Smoothing a Ge fin in hydrogen: why the decay constant needs Ω²

A corrugation of wavelength L = 60 nm runs along the sidewall of a model Ge fin held at 600 °C in hydrogen. How long must the anneal last for the amplitude to fall to one tenth?

Premises and data

The height of the sidewall above its mean plane is h(x,t) = a(t) cos(qx), with q = 2π/L. Slopes are small, the surface energy γ is isotropic, and atoms move by surface diffusion alone, without stress or evaporation. The sidewall is treated as a wide plane, so its edges do not enter.

All parameters of the model are assumed: starting amplitude a₀ = 1 nm, surface diffusivity Ds = 1000 nm²/s, surface energy γ = 1 J/m², atomic volume Ω = 0.02 nm³, and areal density of mobile atoms ns = 5 per nm². The hydrogen atmosphere is represented by the values of Ds and γ. The largest starting slope is qa₀ = 0.105.

The flux J counts atoms crossing a unit length of line on the surface per unit time. The chemical potential μ is measured per atom, relative to the flat surface.

Wrong attempt (contains an error)

W1. Chemical potential: μ = −γΩ ∂²h/∂x².
W2. Flux: J = −(Ds ns/kT) ∂μ/∂x.
W3. Conservation: ∂h/∂t = −∂J/∂x.
W4. Together: ∂h/∂t = −B′ ∂⁴h/∂x⁴, with B′ = Ds γ Ω ns/(kT).

With every length entered in nm and the units dropped, B′ = 8300, which is read as nm⁴/s. The decay time 1/(B′q⁴) then comes out as 1.00 s, and the time to reach one tenth of the amplitude as 2.31 s. This is the wrong answer.

The symptom

Repeat the calculation with every length in ångström. The number for B′ rises by a factor of 10, while the number for q⁴ falls by a factor of 10⁴. The time to reach one tenth becomes 2310 s, longer by a factor of 1000. A physical time cannot depend on the unit chosen for length.

The units show the same fault. B′ has the unit length/time, whereas a coefficient in front of ∂⁴h/∂x⁴ must have the unit length⁴/time. A volume is missing.

The faulty line

The fault is in W3. Its left side is a velocity. Its right side is a number of atoms per area and time, because ns is an areal density. Each arriving atom adds a volume Ω, so the right side must be multiplied by Ω.

Mended derivation

1. Energy. For small slopes, the excess surface energy per unit depth is F = (γ/2) ∫(∂h/∂x)² dx over one wavelength. Add a small periodic change η(x) to the height. To first order in η, integration by parts gives

δF = γ ∫(∂h/∂x)(∂η/∂x) dx = −γ ∫(∂²h/∂x²) η dx.

The added volume per unit depth is ∫η dx, and each atom brings Ω. The energy per added atom is therefore

μ = −γΩ ∂²h/∂x².

This is the first factor of Ω: it converts energy per volume into energy per atom. Crests have μ > 0 and troughs have μ < 0.

2. Flux. By the Nernst–Einstein relation, for mobile atoms with uniform ns, the mean drift velocity is −(Ds/kT) ∂μ/∂x. Hence

J = −(Ds ns/kT) ∂μ/∂x = (Ds ns γΩ/kT) ∂³h/∂x³.

3. Conservation. Converting atoms into height brings the second factor of Ω:

∂h/∂t = −Ω ∂J/∂x = −B ∂⁴h/∂x⁴, with B = Ds γ Ω² ns/(kT).

4. Decay. For h = a cos(qx), the fourth derivative is q⁴h. Thus da/dt = −Bq⁴a, and

a(t) = a₀ exp[−B(2π/L)⁴ t].

Check by energy balance

Over one wavelength, F = γq²a²L/4, so the decay law gives dF/dt = −Bγq⁶a²L/2. Diffusion dissipates energy at the rate −∫J(∂μ/∂x) dx = (Ds ns/kT)(γΩq³a)² L/2. Equating the loss of F to this dissipation returns B = Ds γ Ω² ns/(kT), with both factors of Ω.

Size of the error

The mended values for the model fin are B = 166 nm⁴/s and a decay time 1/(Bq⁴) = 50.1 s. The amplitude reaches one tenth after ln(10)/(Bq⁴) = 115 s.

The wrong calculation in nm gave 2.31 s, too short by a factor of 50. This factor is 1 nm³/Ω. An anneal stopped at the wrong time would leave an amplitude of 0.955 nm out of 1 nm, instead of the intended 0.100 nm.

Anneal time t runs along a logarithmic axis in the plot of the amplitude a(t), with L = 60 nm, a temperature of 600 °C and the assumed parameters held fixed. The wrong calculation gives two different decays, one with lengths in nm and one with lengths in ångström, and the mended decay lies between them. All three curves have the same shape, but they cross the line at a₀/10 at very different times.

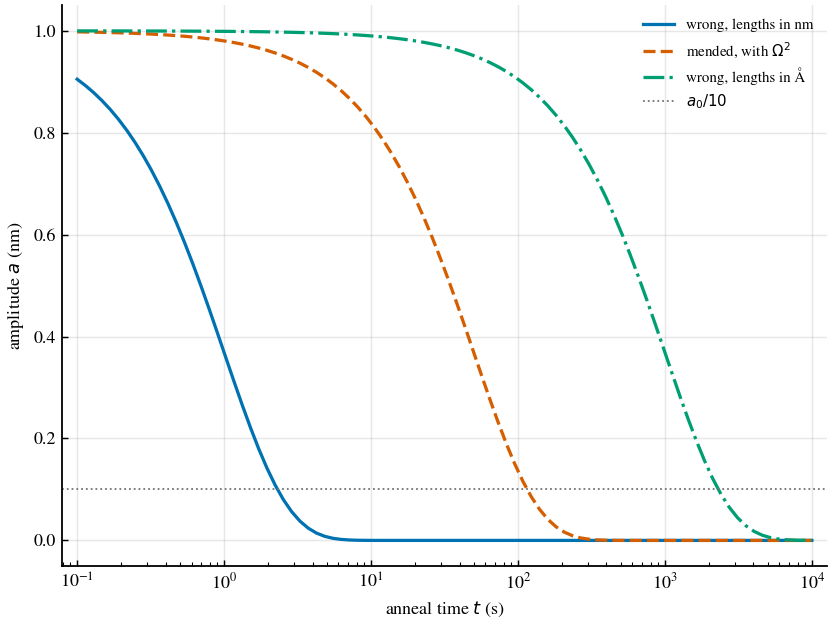

One Ω or two?

Define the effective thickness of the mobile layer as δ = nsΩ, here 0.100 nm. Then B = Ds γ Ω δ/(kT), which shows one Ω because the other is inside δ. With the areal density ns written out, B contains Ω². In both forms its unit is length⁴/time.